# Critical irradiance for photoetching n-GaAs with a gold cathode

**Student:** An n-type GaAs piece carries a Au contact and sits in a solution containing Fe(III). No wire leaves the solution. If I double the light, I double the supply of holes, so the etch current should double at every irradiance.

**Lecturer:** Charge balance forbids that beyond a certain irradiance. These are the premises.

1. GaAs and Au are joined by an ohmic contact. Voltage drops in the solid, the contact and the solution are neglected, so a single electrode potential $U$, measured against a reference in the solution, describes both surfaces.
2. A GaAs area $A_a$ is lit uniformly with incident photon flux density $\Phi$, in photons per area and time. The rest of the GaAs surface carries no current.
3. The anodic reaction is dissolution of GaAs by photogenerated holes. Every hole that crosses the surface serves dissolution, no dissolution step injects electrons into the conduction band, and the dark dissolution current is zero.
4. The cathodic reaction is $\mathrm{Fe^{3+}+e^-\to Fe^{2+}}$ on the Au area $A_c$. Fe(III) injects no holes into GaAs, and no other species is reduced.

I count the anodic current $i_a$ and the cathodic current $i_c$ both as positive magnitudes, and $q>0$ is the elementary charge. The etch current density is $j=i_a/A_a$, referred to the lit GaAs area.

**Student:** What ties $i_a$ to $i_c$? They flow at different surfaces.

**Lecturer:** The solid's charge $Q$. Dissolution consumes holes and leaves electrons behind, which lowers $Q$. Reduction of Fe(III) removes electrons, which raises $Q$. With no external circuit there is no other path, so

$$\frac{dQ}{dt}=i_c-i_a .$$

In the steady state $dQ/dt=0$, hence

$$i_a=i_c .$$

The currents are equal, while the etch current density follows from $jA_a=i_c$.

**Student:** But light produces holes whether or not the gold keeps up. What could reduce $i_a$?

**Lecturer:** The potential. Let $Q$ increase with $U$, and let both currents follow $U$ without delay. If $i_a>i_c$, then $Q$ falls and $U$ moves in the negative direction. In n-type GaAs this reduces the band bending that drives holes to the surface, so more of them can recombine once $U$ has left the photocurrent plateau, the range of $U$ in which $i_a$ is constant. We therefore need the currents as functions of $U$:

- For $U\ge U_2$ the anode is on its photocurrent plateau, $i_a=I_a$, with $I_a=q\eta\Phi A_a$. Here $\eta$ is the hole collection efficiency on the plateau, counted per incident photon and taken as independent of $\Phi$. For $U<U_2$, $0\le i_a\le I_a$, and $i_a=0$ at sufficiently negative $U$.
- For $U\le U_3$ the cathode is on its limiting-current plateau, $i_c=I_c$, with $I_c=j_cA_c$, where $j_c$ is the cathodic limiting current density referred to the Au area. For $U>U_3$, $0\le i_c\le I_c$, and $i_c=0$ at sufficiently positive $U$.

Both functions are continuous.

**Student:** Then we're done. The common current can exceed neither $I_a$ nor $I_c$, so it equals the smaller one.

**Lecturer:** Your argument gives an upper bound, not an equality. Take $I_a=I_c=I_0$ and a scaled potential $u$ between 0 and 1, with $i_a=I_0u$ and $i_c=I_0(1-u)$. The balance gives $u=1/2$ and a current $I_0/2$, half of the smaller limit. In that example the anode reaches its plateau at $u=1$, whereas the cathode leaves its own at $u=0$.

We need one more premise:

5. The plateaus meet or overlap, $U_2\le U_3$, at every $\Phi$ considered.

**Student:** Show me that this is enough.

**Lecturer:** First, a steady state exists for $\Phi>0$. At sufficiently negative $U$, $i_a-i_c=-I_c<0$. At sufficiently positive $U$, $i_a-i_c=I_a>0$. A continuous function that changes sign has a zero in between.

Now let $U$ be any such zero.

**Case $I_a<I_c$.** If $U\le U_3$, then $i_c=I_c>I_a\ge i_a$, which contradicts the balance. So $U>U_3\ge U_2$, the anode is on its plateau, and the common current is $I_a$.

**Case $I_a>I_c$.** If $U\ge U_2$, then $i_a=I_a>I_c\ge i_c$, again a contradiction. So $U<U_2\le U_3$, the cathode is on its plateau, and the common current is $I_c$.

**Case $I_a=I_c$.** Either $U\le U_3$, which gives $i_c=I_c$, or $U>U_3\ge U_2$, which gives $i_a=I_a$. Both values are the same.

The common current is therefore $\min(I_a,I_c)$. Division by $A_a$ gives

$$j=\min\!\left(q\eta\Phi,\; j_c\frac{A_c}{A_a}\right).$$

For $\Phi=0$ premise 3 gives $j=0$, in agreement with this formula.

**Student:** So where does light control end?

**Lecturer:** Light control means that $j$ changes with $\Phi$. The first entry has slope $q\eta$ in $\Phi$, and the second has slope zero. They are equal at the critical photon flux density $\Phi^*$:

$$q\eta\Phi^*=j_c\frac{A_c}{A_a}
\quad\Longrightarrow\quad
\Phi^*=\frac{j_cA_c}{q\eta A_a}.$$

**Student:** That is a photon count. My power meter reads watts per area.

**Lecturer:** Then multiply by the photon energy. For monochromatic light of vacuum wavelength $\lambda$, with Planck constant $h$ and speed of light $c$, the irradiance is $E=\Phi hc/\lambda$. The critical irradiance is

$$\boxed{E^*=\frac{hc}{\lambda}\,\frac{j_cA_c}{q\eta A_a}}$$

**Student:** I still object to $\eta$. Above $E^*$ you keep the same collection efficiency, yet the current stays put. Where are the collected holes?

**Lecturer:** The excess holes are not collected. The symbol $\eta$ is the plateau value, and above $E^*$ the second case puts $U$ below $U_2$. The actual yield of dissolution holes per incident photon is

$$\frac{j}{q\Phi}=\eta\,\min\!\left(1,\frac{\Phi^*}{\Phi}\right).$$

In the steady state, a photogenerated hole that does not enter dissolution recombines. Compared with operation on the plateau, the additional recombination per area and time for $\Phi>\Phi^*$ is

$$\eta\Phi-\frac{j}{q}=\eta(\Phi-\Phi^*).$$

**Student:** Could I choose a wavelength that makes $E^*$ as small as I like?

**Lecturer:** Not with band-to-band excitation that yields at most one hole per photon. Then $\eta\le1$ and $hc/\lambda\ge E_g$, where $E_g$ is the band gap, so

$$E^*\ge \frac{E_g}{q}\,\frac{j_cA_c}{A_a}.$$

**Student:** Put numbers in.

**Lecturer:** Take a model cell at 300 K with $A_a$ = 1 cm², $A_c$ = 0.25 cm² and $\lambda$ = 633 nm. I assume $j_c$ = 20 mA/cm² for Fe(III) reduction on the Au and $\eta$ = 0.6. The band gap of GaAs is 1.42 eV at this temperature (compiled value, Wing 2021). The photon energy is 1.96 eV, which exceeds the gap.

The results for this model cell are:

- largest etch current density the cathode supports, $j_cA_c/A_a$: 5 mA/cm²
- critical photon flux density $\Phi^*$: 5.20 × 10¹⁶ cm⁻² s⁻¹
- critical irradiance $E^*$: 16.3 mW/cm²

The lower bound for these areas and this $j_c$ is 7.10 mW/cm², and $E^*$ lies above it.

**Student:** And if I set the lamp to either side of $E^*$?

**Lecturer:** Use the two entries of the minimum:

| Irradiance (mW/cm²) | Limiting side | $j$ (mA/cm²) | Dissolution holes per incident photon |
|---|---|---|---|
| 10 | light | 3.06 | 0.6 |
| 40 | cathode | 5 | 0.245 |

**Student:** So in the second row, doubling the light leaves the etch current unchanged, but doubling the gold area doubles the critical irradiance.

**Lecturer:** Yes, with $j_c$, $\eta$ and $A_a$ held fixed and the five premises kept. For this model cell, the doubled gold area moves $E^*$ to 32.6 mW/cm².

Gold areas of 0.25 cm² and 0.5 cm² give the same etch current density up to 16.3 mW/cm²; beyond that, the smaller area holds $j$ at 5 mA/cm², while the larger lets it rise to twice this value before it levels off. The plot shows $j$ against the irradiance $E$, with $A_a$ = 1 cm², $\lambda$ = 633 nm, $j_c$ = 20 mA/cm² and $\eta$ = 0.6 held fixed.

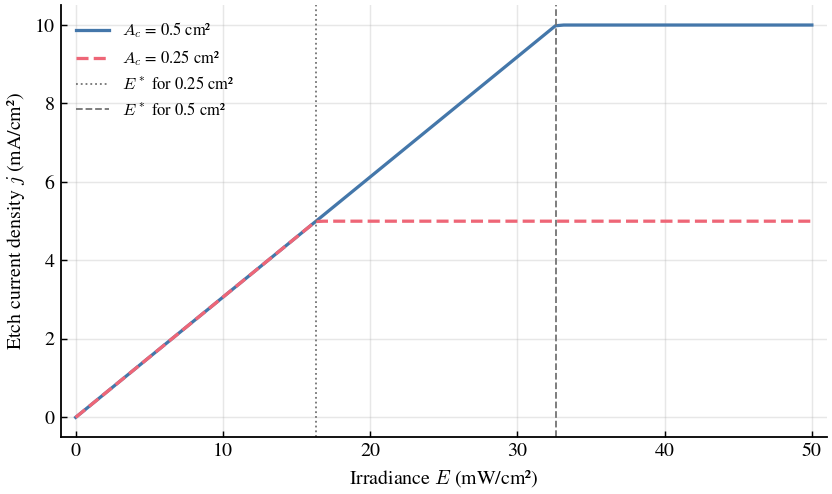

